# Virial balance of a self-consistent Schrödinger–Poisson layer

**Conventions.** Electrons fill $z>0$ behind a hard wall at $z=0$, so each envelope function obeys $\psi_i(0)=0$. The functions are real, normalised and vanish at infinity.

- The mass $m$ and the permittivity $\varepsilon$ are constant. The elementary charge is $q>0$.
- Subband $i$ holds $N_i$ electrons per area. The volume density is $n(z)=\sum_i N_i\psi_i^2$ and the sheet density is $n_s=\sum_i N_i$.
- The donors sit behind the wall, at $z<0$. There is no depletion charge, so the field vanishes for $z\to\infty$.
- $V(z)$ is the electron potential energy with $V(0)=0$. All subband energies $E_i$ count from this zero.
- The potential is the Hartree potential alone, without exchange, correlation or image terms.
- $E_{\rm kin}$ is the kinetic energy of the normal motion per area, and $U$ the Hartree energy per area. The in-plane kinetic energy is left out; it is fixed once the occupations are fixed.

## Problem 1. Three forms of the Hartree energy

Let $N(z)=\int_z^\infty n\,dz'$. Find $V'$, and show that
$$U=\frac12\int_0^\infty nV\,dz=\frac{\varepsilon}{2q^2}\int_0^\infty V'^2dz=\int_0^\infty z\,n\,V'\,dz .$$

**Solution.** Poisson's equation for the electron energy reads $V''=-q^2n/\varepsilon$. With $V'(\infty)=0$,
$$V'(z)=\frac{q^2}{\varepsilon}N(z).$$

Since $n=-N'$, $V(0)=0$ and $N(\infty)=0$, integration by parts gives
$$\frac12\int nV\,dz=\frac12\int NV'\,dz=\frac{q^2}{2\varepsilon}\int N^2dz=\frac{\varepsilon}{2q^2}\int V'^2dz .$$

This is the field energy in $z>0$. For the third form,
$$\int z\,nV'\,dz=-\frac{q^2}{\varepsilon}\int zNN'\,dz=\frac{q^2}{2\varepsilon}\int N^2dz=U .$$

The factor $\frac12$ in the first form counts each pair of electrons once. The subband energies contain the full $V$.

## Problem 2. Scaling the layer

Hold the $N_i$ fixed. Show that the self-consistent solution makes $E_{\rm kin}+U$ stationary, and deduce $U=2E_{\rm kin}$.

**Solution.** Write
$$E_{\rm kin}=\sum_iN_i\frac{\hbar^2}{2m}\int_0^\infty\psi_i'^2dz .$$

$U$ is quadratic in $n$ with a symmetric kernel, so $\delta U=\int V\,\delta n\,dz$. Hence
$$\delta(E_{\rm kin}+U)=2\sum_iN_i\int\delta\psi_i\Big(-\frac{\hbar^2}{2m}\psi_i''+V\psi_i\Big)dz=\sum_iN_iE_i\,\delta\!\int\psi_i^2dz .$$

The last expression vanishes for every change that keeps the norms.

One such change is $\psi_i(z)\to\lambda^{1/2}\psi_i(\lambda z)$. It also keeps the wall condition, because $z=0$ maps onto itself. Under it
$$E_{\rm kin}\to\lambda^2E_{\rm kin},\qquad U\to U/\lambda .$$

The derivative at $\lambda=1$ must vanish:
$$2E_{\rm kin}-U=0 .$$

## Problem 3. Subband energies

Express $\sum_iN_iE_i$ through $E_{\rm kin}$. Then put all electrons into the lowest subband and find $E_0$ and $\langle V\rangle$ in terms of $\langle T\rangle$, the normal kinetic energy per electron.

**Solution.** Multiply each Schrödinger equation by $N_i\psi_i$, integrate and sum:
$$\sum_iN_iE_i=E_{\rm kin}+\int nV\,dz=E_{\rm kin}+2U=5E_{\rm kin} .$$

For one subband $E_{\rm kin}=n_s\langle T\rangle$ and $2U=n_s\langle V\rangle$. Therefore
$$\langle V\rangle=4\langle T\rangle,\qquad E_0=5\langle T\rangle .$$

The energy per electron is $(E_{\rm kin}+U)/n_s=3\langle T\rangle=\frac35E_0$. It differs from $E_0$ because $E_0$ counts each pair interaction in full.

## Problem 4. Dependence on density, mass and permittivity

For one subband, remove all parameters from the equations. Deduce how $E_0$ depends on $n_s$, $m$ and $\varepsilon$.

**Solution.** Choose the length and energy
$$\ell=\Big(\frac{\hbar^2\varepsilon}{mq^2n_s}\Big)^{1/3},\qquad E_s=\frac{\hbar^2}{m\ell^2}=\Big(\frac{\hbar^2}{m}\Big)^{1/3}\Big(\frac{q^2n_s}{\varepsilon}\Big)^{2/3}.$$

These satisfy $q^2n_s\ell/\varepsilon=E_s$. Put $z=\ell x$, $\psi=\ell^{-1/2}\phi(x)$, $V=E_sv(x)$ and $E_0=cE_s$. Then
$$-\tfrac12\phi''+v\phi=c\,\phi,\qquad v'(x)=\int_x^\infty\phi^2dx',\qquad v(0)=\phi(0)=0 .$$

No parameter is left, so $c$ is a pure number and
$$E_0=c\Big(\frac{\hbar^2}{m}\Big)^{1/3}\Big(\frac{q^2n_s}{\varepsilon}\Big)^{2/3}.$$

The energy per area is $\frac35n_sE_0\propto n_s^{5/3}$. Its derivative with respect to $n_s$ is $\frac53\cdot\frac35E_0=E_0$, as it must be when an electron is added to the subband. Problem 5 shows that $c$ has a single value.

## Problem 5. One value of $c$, and bounds from above

For normalised $\phi$ with $\phi(0)=0$ define
$$t=\tfrac12\int_0^\infty\phi'^2dx,\qquad u=\tfrac12\int_0^\infty v'^2dx,\qquad w=t+u,$$
with $v$ built from $\phi$ as in Problem 4. Suppose a self-consistent solution $\phi_s$ exists that is the ground state of its own potential $v_s$.

(a) Show that it minimises $w$ and that its density is unique.

(b) Derive an upper bound on $c$ from any trial function.

(c) Relate an error of length scale to the virial ratio.

**Solution.** (a) Let $v_t(x)$ be any bounded potential with $v_t(0)=0$ and finite $\int v_t'^2dx$. From $\int(v'-v_t')^2dx\ge0$,
$$u\ge\int v'v_t'\,dx-\tfrac12\int v_t'^2dx=\int\phi^2v_t\,dx-\tfrac12\int v_t'^2dx .$$

Add $t$. The sum $t+\int\phi^2v_t\,dx$ is at least the ground-state energy $e_t$ in $v_t$, so
$$w[\phi]\ge e_t-\tfrac12\int_0^\infty v_t'^2dx .\qquad(\ast)$$

Take $v_t=v_s$. The right side becomes $c-u_s=(t_s+2u_s)-u_s=w[\phi_s]$. Thus $\phi_s$ minimises $w$. Equality requires $v'=v_s'$, hence the same density. Two such solutions therefore share one density and one $c$.

(b) Problem 3 gives $w[\phi_s]=\frac35c$. Scale a trial function as in Problem 2. The energy $t\lambda^2+u/\lambda$ is least at $\lambda^3=u/(2t)$, where it equals $3t^{1/3}(u/2)^{2/3}$. Hence
$$c\le5\,t^{1/3}\Big(\frac u2\Big)^{2/3}.$$

*Trial 1:* $\phi=xe^{-x/2}/\sqrt2$ has $t=\frac18$ and $u=\frac{33}{32}$. The bound is $\frac58\left(\frac{33}{8}\right)^{2/3}$ = 1.608.

*Trial 2:* $\phi=\sqrt{3/2}\;x\,e^{-x^{3/2}/2}$ has tail integral $v'=(1+x^{3/2})e^{-x^{3/2}}$. It gives
$$t=\frac5{16}\Gamma\!\left(\tfrac23\right),\qquad u=\frac{35}{54}\,2^{-2/3}\,\Gamma\!\left(\tfrac23\right).$$

The bound drops to $c_+$ = 1.593.

(c) Let the output be $\phi_s$ compressed by $\lambda=1+\delta$. Define the virial ratio
$$R=\frac{2E_{\rm kin}}{U}=\frac{4\langle T\rangle}{\langle V\rangle}.$$

Since $R=1$ for $\phi_s$, the compressed function has $R=\lambda^3=1+3\delta+\dots$, while
$$\frac{w}{w_s}=\frac{\lambda^2+2/\lambda}{3}=1+\delta^2+\dots$$

The ratio responds in first order to a length error, the energy per electron in second order.

## Problem 6. A bound from below

Use $(\ast)$ with $v_t=A(1-e^{-\gamma x})$, where $A,\gamma>0$, to bound $c$ from below.

**Solution.** Substitute $s=y\,e^{-\gamma x/2}$ with $y=\sqrt{8A}/\gamma$. The Schrödinger equation becomes Bessel's equation. The decaying solution and its energy are
$$\phi\propto J_\nu(s),\qquad e_t=\frac{\gamma^2}{8}(y^2-\nu^2),\qquad \nu>0 .$$

The wall requires $J_\nu(y)=0$. For the ground state $y$ is the first positive zero, since then no node lies at $x>0$.

The subtracted term is
$$\frac12\int_0^\infty v_t'^2dx=\frac{A^2\gamma}{4}=\frac{y^4\gamma^5}{256}.$$

At fixed $\nu$ the right side of $(\ast)$ is largest at
$$\gamma^3=\frac{64(y^2-\nu^2)}{5y^4}.$$

There the subtracted term is $\frac25e_t$, so $\frac35c\ge\frac35e_t$, or
$$c\ge c_-=\frac{\gamma^2}{8}(y^2-\nu^2).$$

Choose $\nu=\frac52$. Then $y$ = 5.7635, $\gamma$ = 0.6788 and $c_-$ = 1.553. Together with Problem 5, $c$ lies between 1.553 and 1.593.

## Problem 7. What a finite box and an unfinished iteration do

A solver uses a second hard wall at $z=L$. It solves the Schrödinger equation in an input potential $V_{\rm in}$, then computes $V_{\rm out}$ from the new density, with $V_{\rm out}'(L)=0$. Find $2E_{\rm kin}-U$, where $U$ belongs to the new density.

**Solution.** Multiply the equation for $\psi_i$ by $z\psi_i'$ and integrate from 0 to $L$. The three terms are
$$-\frac{\hbar^2}{2m}\int z\psi_i'\psi_i''dz=-\frac{\hbar^2L}{4m}\psi_i'(L)^2+\frac12\langle T\rangle_i,$$
$$\int zV_{\rm in}\psi_i\psi_i'\,dz=-\frac12\langle V_{\rm in}\rangle_i-\frac12\langle zV_{\rm in}'\rangle_i,\qquad E_i\int z\psi_i\psi_i'\,dz=-\frac{E_i}{2}.$$

With $E_i=\langle T\rangle_i+\langle V_{\rm in}\rangle_i$ this leaves
$$2\langle T\rangle_i=\langle zV_{\rm in}'\rangle_i+\frac{\hbar^2L}{2m}\psi_i'(L)^2 .$$

Sum with weights $N_i$. The third form of Problem 1 holds in the box too, because $N(L)=0$; it gives $U=\int z\,nV_{\rm out}'\,dz$. Hence
$$2E_{\rm kin}-U=\frac{\hbar^2L}{2m}\sum_iN_i\psi_i'(L)^2+\int_0^Lz\,n\,(V_{\rm in}'-V_{\rm out}')\,dz .$$

The first term comes from the outer wall and is never negative. The second is the field mismatch between input and output. With continuous functions, both terms must vanish for the half-space solution. On a grid, what remains after subtracting them is discretisation error.

## Problem 8. Convergence check for an InGaAs/InAlAs solver

A Schrödinger–Poisson solver is to be tested on a modulation-doped InGaAs/InAlAs layer. The test run replaces the InAlAs barrier by a hard wall and places all electrons in the lowest subband. This occupation is imposed, not taken from a Fermi level. The model takes an assumed mass of 0.04 free-electron masses, an assumed relative permittivity of 14, and a sheet density of 10¹² cm⁻².

(a) Give the window for $E_0$.

(b) The iteration starts from $V_{\rm in}=q^2n_sz/\varepsilon$. Judge the first pass.

(c) Decide whether $R=1$ alone proves convergence.

(d) State the acceptance tests.

**Solution.** (a) The scales are $\ell$ = 5.28 nm and $E_s$ = 68.3 meV. The bounds on $c$ give
$$c_-E_s\le E_0\le c_+E_s ,$$
which runs from 106.1 meV to 108.8 meV.

(b) In scaled form $v_{\rm in}=x$. The ground state is $\phi\propto{\rm Ai}(2^{1/3}x-a_1)$, where $-a_1$ is the first zero of the Airy function and $a_1$ = 2.3381. Its eigenvalue is $2^{-1/3}a_1E_s$ = 126.7 meV.

Problem 7 without an outer wall gives $2\langle T\rangle=\langle V_{\rm in}\rangle$. The eigenvalue is thus $3\langle T\rangle$, not $5\langle T\rangle$.

The new density gives, with $s=2^{1/3}x-a_1$,
$$v_{\rm out}'=\frac{{\rm Ai}'(s)^2-s\,{\rm Ai}(s)^2}{{\rm Ai}'(-a_1)^2},\qquad \langle V_{\rm out}\rangle=E_s\int_0^\infty v_{\rm out}'^2dx .$$

The first row of the table lists the result. The other rows are the same function rescaled by $\lambda^3=1/R$, and Trial 1 of Problem 5 at its best scale.

| Function | $\langle T\rangle$ (meV) | $\langle V\rangle$ (meV) | $R$ | $\langle T\rangle+\langle V\rangle$ (meV) |
|---|---|---|---|---|
| First pass | 42.23 | 63.35 | 2.67 | 105.6 |
| First pass, rescaled | 21.96 | 87.85 | 1 | 109.8 |
| Trial 1, best scale | 21.95 | 87.80 | 1 | 109.8 |

The first pass fails: $R$ exceeds 2. The sum $\langle T\rangle+\langle V\rangle$ alone is a poor witness, since it lies within one percent of the lower edge of the window. Its two parts err in opposite directions: relative to its own best scale the function is too narrow by the factor $R^{1/3}$ = 1.39, which raises $\langle T\rangle$ and lowers $\langle V\rangle$.

(c) No. The last two rows have $R=1$ because their length scale was optimised. Both sums lie above the upper edge of the window, so neither function is the self-consistent solution. The virial ratio tests the scale of the layer; the window adds a test of its shape.

Compared with the first pass, its rescaled form and Trial 1 at its best scale, both with $R=1$, spread further from the wall. The curves show $\psi^2$ for a sheet density of 10¹² cm⁻², a mass of 0.04 free-electron masses and a relative permittivity of 14. The two functions with $R=1$ still differ in shape: Trial 1 has the lower maximum, more density close to the wall and the longer tail.

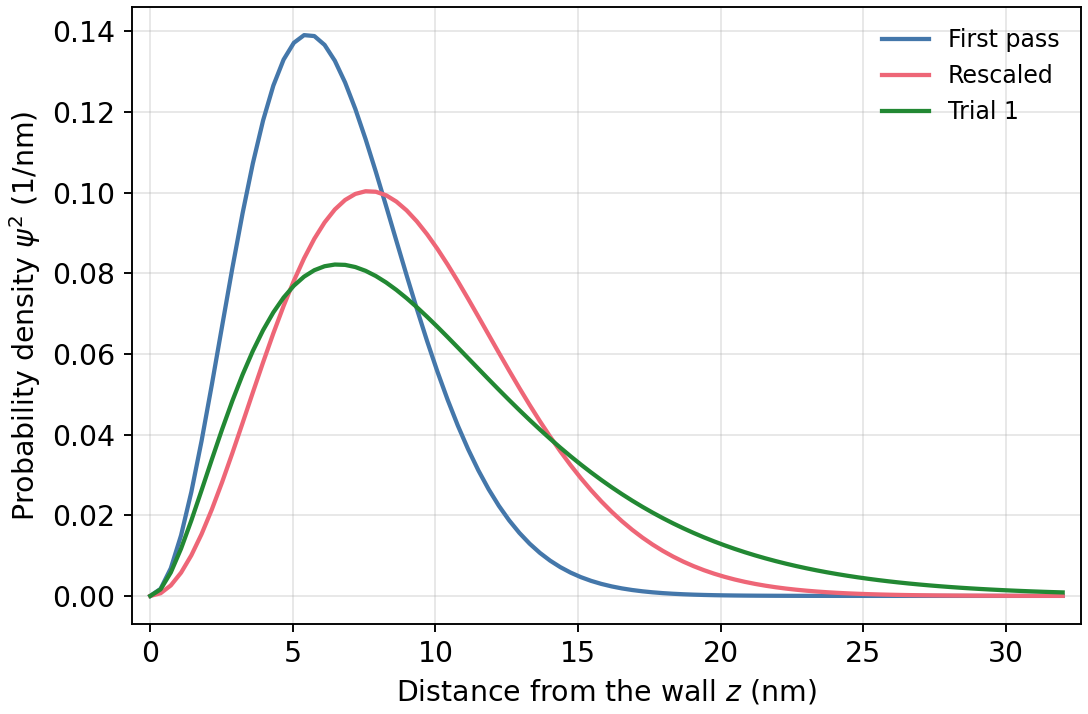

(d) The converged test run must satisfy these conditions:

1. **Balance.** $4\langle T\rangle/\langle V\rangle=1$, with $\langle V\rangle$ from the output density.
2. **Eigenvalue.** $E_0=5\langle T\rangle$, with $E_0$ counted from the band edge at the wall.
3. **Box.** The wall term $\hbar^2L\,\psi'(L)^2/(2m)$ is below the tolerance set for $2\langle T\rangle-\frac12\langle V\rangle$.
4. **Window.** $E_0$ lies in the interval of part (a).
5. **Density.** Doubling $n_s$ multiplies $E_0$ by $2^{2/3}$ = 1.587.

For a pure length error, a tolerance $|R-1|$ of 1 percent corresponds to a width error of 0.333 percent. To leading order the relative error of the energy per electron is then $(R-1)^2/9$ = 1.11 × 10⁻⁵.

With several occupied subbands, tests 1 and 2 become $U=2E_{\rm kin}$ and $\sum_iN_iE_i=5E_{\rm kin}$. They hold for any fixed set of occupations, including thermal ones taken from the converged run.